# Scaling limits of non-separable gradient approximations

## Definitions and premises

Hartree atomic units are used, with lengths in bohr and energies in hartree. For spin densities $n_\sigma$ the non-separable gradient approximation is

$$E[n;\omega]=-C_x\sum_\sigma\int n_\sigma^{4/3}F(u_\sigma,v_\sigma)\,d^3r,\qquad F=\sum_{i,j\ge0}a_{ij}u^iv^j, \tag{1}$$

$$u_\sigma=\frac{\gamma x_\sigma^2}{1+\gamma x_\sigma^2},\qquad x_\sigma=\frac{|\nabla n_\sigma|}{n_\sigma^{4/3}},\qquad v_\sigma=\frac{\omega n_\sigma^{1/3}}{1+\omega n_\sigma^{1/3}}. \tag{2}$$

Here $C_x=\tfrac32(3/4\pi)^{1/3}$, so that $F=1$ gives Dirac exchange. The constants $\gamma$ and $\omega$ are positive, which places $u$ and $v$ between 0 and 1. The matrix $a_{ij}$ is real and finite, and $J$ is the highest power of $v$. When its rank exceeds one, $F$ does not separate into a function of $u$ times a function of $v$.

Three arrangements of the polynomial are used:

$$F=\sum_jA_j(u)\,v^j=\sum_iP_i(v)\,u^i=\sum_kB_k(u)\,(1-v)^k .$$

Their coefficients are $A_j=\sum_ia_{ij}u^i$, $P_i=\sum_ja_{ij}v^j$ and $B_k=\sum_ib_{ik}u^i$. The binomial theorem applied to $v=1-(1-v)$ gives

$$b_{ik}=(-1)^k\sum_j\binom jk a_{ij}. \tag{3}$$

Integrals are abbreviated as $M_p[f]=\sum_\sigma\int n_\sigma^pf\,d^3r$, and the electron number is $N=M_1[1]$. Finite systems are taken to have densities that are differentiable almost everywhere, with $M_{2/3}[1]$ and $M_{5/3}[1]$ finite. The intermediate powers are then integrable too. The uniform gas is treated per electron.

Uniform scaling is the map $n_{\sigma,\lambda}(\mathbf r)=\lambda^3n_\sigma(\lambda\mathbf r)$, which conserves $N$. For a finite system with a nondegenerate Kohn–Sham ground state, Levy's scaling relations state that exchange is proportional to $\lambda$ and that correlation divided by $\lambda$ vanishes as $\lambda\to\infty$. The parts of Eq. (1) are accordingly defined by

$$E_x[n]=\lim_{\lambda\to\infty}\frac{E[n_\lambda]}{\lambda},\qquad E_c=E-E_x. \tag{4}$$

Any split with these two properties coincides with Eq. (4), as division by $\lambda$ and passage to the limit show. Adding a separate correlation functional that obeys Levy's relation leaves $E_x$ unchanged. The correlation results below refer to Eq. (1) alone.

## Results

**Scaling identity.** Uniform scaling leaves $u$ fixed at corresponding points and acts on $v$ as a rescaling of $\omega$:

$$E[n_\lambda;\omega]=\lambda E[n;\lambda\omega]. \tag{5}$$

**Exchange and correlation.** As $\lambda\to\infty$, $v\to1$ wherever the density is nonzero. The exchange enhancement factor is

$$F_x(u)=F(u,1)=B_0(u)=\sum_iu^i\sum_ja_{ij}. \tag{6}$$

The remainder $F(u,v)-F(u,1)$, which holds all the dependence on $v$, is correlation.

**Uniform-gas condition.** The exchange part equals Dirac exchange for the uniform gas if and only if

$$b_{00}=\sum_ja_{0j}=1. \tag{7}$$

**High density.** As $\lambda\to\infty$, $E_c[n_\lambda]=H_0+H_1/\lambda+o(1/\lambda)$, with

$$H_0=-\frac{C_x}{\omega}M_1[B_1],\qquad H_1=-\frac{C_x}{\omega^2}M_{2/3}[B_2-B_1]. \tag{8}$$

**Low density.** As $\lambda\to0$, $E_c[n_\lambda]=\lambda L_1+\lambda^2L_2+o(\lambda^2)$, with

$$L_1=-C_xM_{4/3}[A_0-B_0],\qquad L_2=-C_x\omega\,M_{5/3}[A_1]. \tag{9}$$

**Kinetic correlation energy.** The dependence on $v$ implies

$$T_c=-C_xM_{4/3}\!\left[v(1-v)\frac{\partial F}{\partial v}\right]. \tag{10}$$

**Crossovers.** For an unpolarised density $n$, let $r_s=(3/4\pi n)^{1/3}$ and $s=|\nabla n|/[2(3\pi^2)^{1/3}n^{4/3}]$. The variables $v$ and $u$ pass through $\tfrac12$ at $r_s=r_c$ and $s=s_c$ respectively, where

$$r_c=\left(\frac{3}{8\pi}\right)^{1/3}\omega,\qquad s_c=\frac{1}{2(6\pi^2)^{1/3}\sqrt\gamma}. \tag{11}$$

These values also separate the domains of convergence of the small-argument and large-argument series.

## Dimensions and the scaling identity

Both $|\nabla n_\sigma|$ and $n_\sigma^{4/3}$ have dimension length$^{-4}$, so $x_\sigma$ and $\gamma$ are pure numbers. Since $n_\sigma^{1/3}$ is an inverse length, $\omega$ is a length.

Under scaling, $|\nabla n_\sigma|$ and $n_\sigma^{4/3}$ each gain a factor $\lambda^4$. Hence $x_\sigma$ and $u_\sigma$ take at $\mathbf r$ their former values at $\lambda\mathbf r$. The factor $n_\sigma^{1/3}$ gains one power of $\lambda$, so that in the variable $\mathbf r'=\lambda\mathbf r$

$$v=\frac{z}{1+z},\qquad 1-v=\frac1{1+z},\qquad z=\lambda\omega\,n_\sigma^{1/3}(\mathbf r').$$

The volume element contributes $\lambda^{-3}$ and the prefactor $n_\sigma^{4/3}$ contributes $\lambda^4$. One overall power of $\lambda$ remains, which proves Eq. (5).

Large and small $\omega$ are therefore the high-density and low-density regimes. At $\omega=0$ the functional is proportional to $\lambda$ and is pure exchange with factor $A_0$. For every positive $\omega$ the exchange factor is $B_0$, as shown next. The limits $\omega\to0$ and $\lambda\to\infty$ thus fail to commute when $L_1\ne0$.

## High-density regime

Subtract the term $-\lambda C_xM_{4/3}[B_0]$ from $E[n_\lambda]$ and use $\lambda n_\sigma^{4/3}=n_\sigma z/\omega$:

$$E[n_\lambda]+\lambda C_xM_{4/3}[B_0]=-\frac{C_x}{\omega}M_1[G],\qquad G=\sum_{k\ge1}\frac{B_k\,z}{(1+z)^k}.$$

For $k\ge1$ the ratio $z/(1+z)^k$ lies between 0 and 1. For every $\lambda$ it follows that

$$\left|E[n_\lambda]+\lambda C_xM_{4/3}[B_0]\right|\le\frac{C_xN}{\omega}\max_{0\le u\le1}\sum_{k\ge1}|B_k(u)|. \tag{12}$$

Dividing by $\lambda$ proves Eq. (6) and identifies the bounded quantity as $E_c[n_\lambda]$.

As $z\to\infty$, $G\to B_1$, and dominated convergence gives $H_0$. For the next order,

$$\lambda\left(E_c[n_\lambda]-H_0\right)=-\frac{C_x}{\omega^2}M_{2/3}\big[z(G-B_1)\big],$$

$$z(G-B_1)=-\frac{B_1z}{1+z}+\sum_{k\ge2}\frac{B_kz^2}{(1+z)^k}.$$

The last expression is bounded by $\sum_{k\ge1}|B_k|$ and tends to $B_2-B_1$. Dominated convergence gives $H_1$ and completes Eq. (8).

The same expansion orders the energy in powers of the interaction. The length that can be formed from $\hbar$, the electron mass and the Coulomb coupling is the Bohr radius, so $\omega$ is taken as a fixed multiple of it. Multiplying the coupling by $\alpha$ multiplies the prefactor of Eq. (1) by $\alpha$ and divides the Bohr radius by $\alpha$. At fixed density,

$$E_\alpha=\alpha E[n;\omega/\alpha]=\alpha^2E[n_{1/\alpha};\omega]=\alpha E_x+\alpha^2H_0+\alpha^3H_1+o(\alpha^3).$$

Equation (6) is thus the first-order term in the interaction, and $H_0$ is the second-order term.

## Low-density regime

As $\lambda\to0$, $v\to0$ and $F\to A_0$. The difference satisfies

$$\frac{F-A_0}{z}=\sum_{j\ge1}\frac{A_jz^{j-1}}{(1+z)^j},$$

which is bounded by $\sum_{j\ge1}|A_j|$ and tends to $A_1$. Dominated convergence gives

$$E[n_\lambda]=-\lambda C_xM_{4/3}[A_0]-\lambda^2C_x\omega M_{5/3}[A_1]+o(\lambda^2).$$

Subtracting $\lambda E_x$ proves Eq. (9). The column $j=0$ of the matrix therefore describes the sum of exchange and correlation at low density. When $H_0$ and $L_1$ have the same sign, the two leading forms of $E_c$ intersect at $\lambda_*=H_0/L_1$.

## Kinetic part of the correlation energy

The Levy–Perdew relation assigns to a correlation functional the kinetic part

$$T_c=\left.\frac{dE_c[n_\lambda]}{d\lambda}\right|_{\lambda=1}-E_c[n].$$

A term proportional to $\lambda$ cancels in this combination, so $E$ may replace $E_c$. Equation (5) then gives $T_c=\omega\,\partial E/\partial\omega$. With $\omega\,\partial v/\partial\omega=v(1-v)$, this is Eq. (10).

If $\partial F/\partial v\le0$ throughout the unit square, then $T_c\ge0$. The same condition gives $F(u,v)\ge F(u,1)$ and hence $E_c\le0$.

## Small and large gradients

For $n_\sigma=n/2$ the two reduced gradients are related by $x_\sigma=2(6\pi^2)^{1/3}s$. Thus $u=q/(1+q)$ with $q=\gamma x_\sigma^2=(s/s_c)^2$, which gives $s_c$ in Eq. (11).

At small $q$, $u=q-q^2+O(q^3)$. At large $q$, $u^i=(1+1/q)^{-i}=1-i/q+O(q^{-2})$. At fixed $v$ the two regimes are

$$F=P_0+P_1q+(P_2-P_1)q^2+O(q^3),$$

$$F=\sum_iP_i-\frac1q\sum_i iP_i+O(q^{-2}).$$

The coefficient of $s^2$ depends on the density, and its exchange part is its value at $v=1$:

$$\mu(v)=\frac{P_1(v)}{s_c^2},\qquad \mu_x=\frac1{s_c^2}\sum_ja_{1j}. \tag{13}$$

A prescribed gradient coefficient for exchange thus fixes the sum of row $i=1$, while Eq. (7) fixes the sum of row $i=0$.

If $F$ depends on $u$, it is a rational function of $q$ whose one pole is at $q=-1$. The series in $q$ then converges for $s<s_c$ and the series in $1/q$ for $s>s_c$. Because $F$ is continuous on the closed unit square, the limits in gradient and density commute at each point.

## The uniform gas

In the unpolarised gas $u=0$ and $\omega n_\sigma^{1/3}=r_c/r_s$, which gives $r_c$ in Eq. (11). With $K=C_x(3/8\pi)^{1/3}$, the energy per electron is

$$\varepsilon=-\frac K{r_s}P_0(v),\qquad v=\frac{r_c}{r_s+r_c}.$$

Scaling sends $r_s$ to $r_s/\lambda$, so $\varepsilon_x=-Kb_{00}/r_s$. Comparison with the Dirac value $-K/r_s$ proves Eq. (7). The correlation energy per electron and its kinetic part are

$$\varepsilon_c=-K\sum_{k\ge1}\frac{b_{0k}\,r_s^{k-1}}{(r_s+r_c)^k},\qquad t_c=-\frac K{r_s}\,v(1-v)P_0'(v). \tag{14}$$

If $P_0$ is not constant, $\varepsilon_c$ has its one pole at $r_s=-r_c$. For $r_s<r_c$ the convergent expansion is

$$\varepsilon_c=-\frac K{r_c}\left[b_{01}+(b_{02}-b_{01})\frac{r_s}{r_c}+O\!\left(\frac{r_s^2}{r_c^2}\right)\right], \tag{15}$$

and for $r_s>r_c$ it is

$$\varepsilon_c=-\frac K{r_s}\left[a_{00}-b_{00}+a_{01}\frac{r_c}{r_s}+O\!\left(\frac{r_c^2}{r_s^2}\right)\right]. \tag{16}$$

The leading terms intersect at $r_*=r_c(a_{00}-b_{00})/b_{01}$, provided this is positive.

The high-density limit is the constant $-Kb_{01}/r_c=-C_xb_{01}/\omega$. By Eq. (8) with $u=0$, it is the same for every spin polarisation. The Gell-Mann–Brueckner law for the unpolarised gas is $\varepsilon_c=\pi^{-2}(1-\ln2)\ln r_s+O(1)$ as $r_s\to0$, which is unbounded. No finite matrix $a_{ij}$ reproduces it.

## A model from $r_s=1$ to 6

The assumed parameters of the model are $\omega$ = 2.5 bohr, $\gamma$ = 0.004 and the following coefficients. All numbers derived from them belong to this model.

| $a_{ij}$ | $j=0$ | $j=1$ | $j=2$ | Row sum $b_{i0}$ |
|---|---|---|---|---|
| $i=0$ | 1.4 | −0.5 | 0.1 | 1.0 |
| $i=1$ | 0.4 | 0.5 | −0.1 | 0.8 |

The first row satisfies Eq. (7). Equation (3) gives $b_{01}=-b_{11}$ = 0.3 and $b_{02}=-b_{12}$ = 0.1, so that

$$F=1+b_{10}u+(1-u)\left[b_{01}(1-v)+b_{02}(1-v)^2\right].$$

This factor has $\partial F/\partial v\le0$, and therefore $E_c\le0$ and $T_c\ge0$. Its exchange part rises from 1 to 1.8 with increasing gradient, with $s_c$ = 2.03 and $\mu_x$ = 0.194.

The uniform-gas constants are $K$ = 0.4582 hartree bohr, $r_c$ = 1.23 bohr and $r_*$ = 1.64 bohr. The high-density limit of $\varepsilon_c$ is −0.112 hartree. In the table, energies are in hartree. The two-term series is Eq. (15) at $r_s=1$ and Eq. (16) in the other rows, and its error is relative to Eq. (14).

| $r_s$ | $v$ | $\varepsilon_x$ | $\varepsilon_c$ | $t_c$ | $\mu(v)$ | Two-term series | Error (%) |
|---|---|---|---|---|---|---|---|
| 1 | 0.552 | -0.4582 | -0.0708 | 0.0442 | 0.157 | -0.0512 | 27.7 |
| 2 | 0.381 | -0.2291 | -0.0513 | 0.0229 | 0.140 | -0.0211 | 58.8 |
| 3 | 0.291 | -0.1527 | -0.0402 | 0.0139 | 0.131 | -0.0298 | 25.9 |
| 4 | 0.235 | -0.1145 | -0.0330 | 0.0093 | 0.124 | -0.0282 | 14.5 |
| 5 | 0.198 | -0.0916 | -0.0280 | 0.0067 | 0.120 | -0.0254 | 9.2 |
| 6 | 0.170 | -0.0764 | -0.0243 | 0.0050 | 0.117 | -0.0227 | 6.4 |

Both crossover radii lie between $r_s=1$ and 2. The ratio $\varepsilon_c/\varepsilon_x$ grows from 0.155 to 0.318 across the table and tends to $a_{00}-1$ = 0.4 at low density. Reading the column $j=0$ as exchange would give 1.4 times the Dirac energy.

### How far this interval constrains exchange

Let $v_1$ and $v_6$ be the values of $v$ at $r_s=1$ and 6. The exchange point $v=1$ lies outside $[v_6,v_1]$. The linear map of that interval onto $[-1,1]$ sends it to

$$\xi=\frac{2-v_1-v_6}{v_1-v_6}.$$

Consider a change of $P_0$ that has degree at most $J$ and magnitude at most $\delta$ on the interval. It changes $\varepsilon$ there by at most the fraction $\delta$ of the Dirac energy. Chebyshev's extremal theorem bounds its value at $v=1$:

$$|\Delta b_{00}|\le\delta\cosh(J\operatorname{arcosh}\xi),$$

with equality for $\delta$ times the Chebyshev polynomial of degree $J$.

For the assumed $\omega$, $\xi$ = 3.35, and the amplification factor is 21.4 for $J=2$ and 140 for $J=3$. An assumed tolerance $\delta$ = 0.01 then allows the sum in Eq. (7) to shift by 0.21 and 1.4 respectively. Matching uniform-gas energies from $r_s=1$ to 6 to a given tolerance does not enforce the exchange condition to that tolerance.

## A finite density in both regimes

Take one electron with $n_\uparrow=e^{-2r}/\pi$ and $n_\downarrow=0$, for which $x_\uparrow=2n_\uparrow^{-1/3}$. For $\lambda\omega>\pi^{1/3}$, the value $v=\tfrac12$ occurs at $r'=\tfrac32\ln(\lambda\omega/\pi^{1/3})$. A tail with $v<\tfrac12$ survives at every finite $\lambda$, so $v\to1$ is not uniform in space, although the bound (12) holds.

Radial integration with the model coefficients gives $E_x$ = −0.303 hartree. The expansion coefficients, in hartree, are $H_0$ = −0.0846, $H_1$ = 0.0867, $L_1$ = −0.0899 and $L_2$ = 0.103. The crossover is at $\lambda_*$ = 0.941.

| $\lambda$ | $E[n_\lambda]/\lambda$ | $E_c[n_\lambda]$ | $\lambda L_1+\lambda^2L_2$ | $H_0+H_1/\lambda$ |
|---|---|---|---|---|
| 0.01 | -0.3916 | -0.00089 | -0.00089 | – |
| 0.1 | -0.3834 | -0.00807 | -0.00796 | – |
| 1 | -0.3454 | -0.04267 | – | – |
| 10 | -0.3104 | -0.07676 | – | -0.07592 |
| 100 | -0.3036 | -0.08373 | – | -0.08372 |

A single electron has no correlation energy, so the column $E_c[n_\lambda]$ is the model's self-correlation error. It vanishes linearly in $\lambda$ as the density is spread out and tends to $H_0$ as the density is compressed.

The passage from the low-density form of Eq. (9) to the high-density limit of Eq. (8) is shown by plotting $-E_c[n_\lambda]$ for this density on logarithmic axes, with the model coefficients, $\omega$ = 2.5 bohr and $\gamma$ = 0.004. The curve follows $-\lambda L_1$ at small $\lambda$ and levels off at $-H_0$ = 0.0846 hartree, staying below both. The two leading forms cross at $\lambda_*$ = 0.941, so neither describes the unscaled density, for which $E_c$ is only 0.50 times $H_0$.

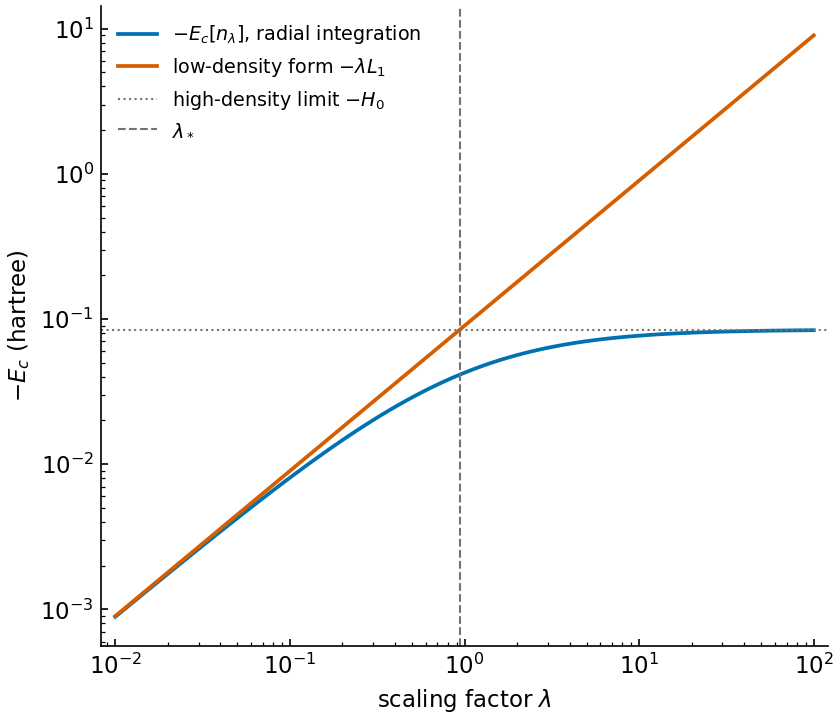

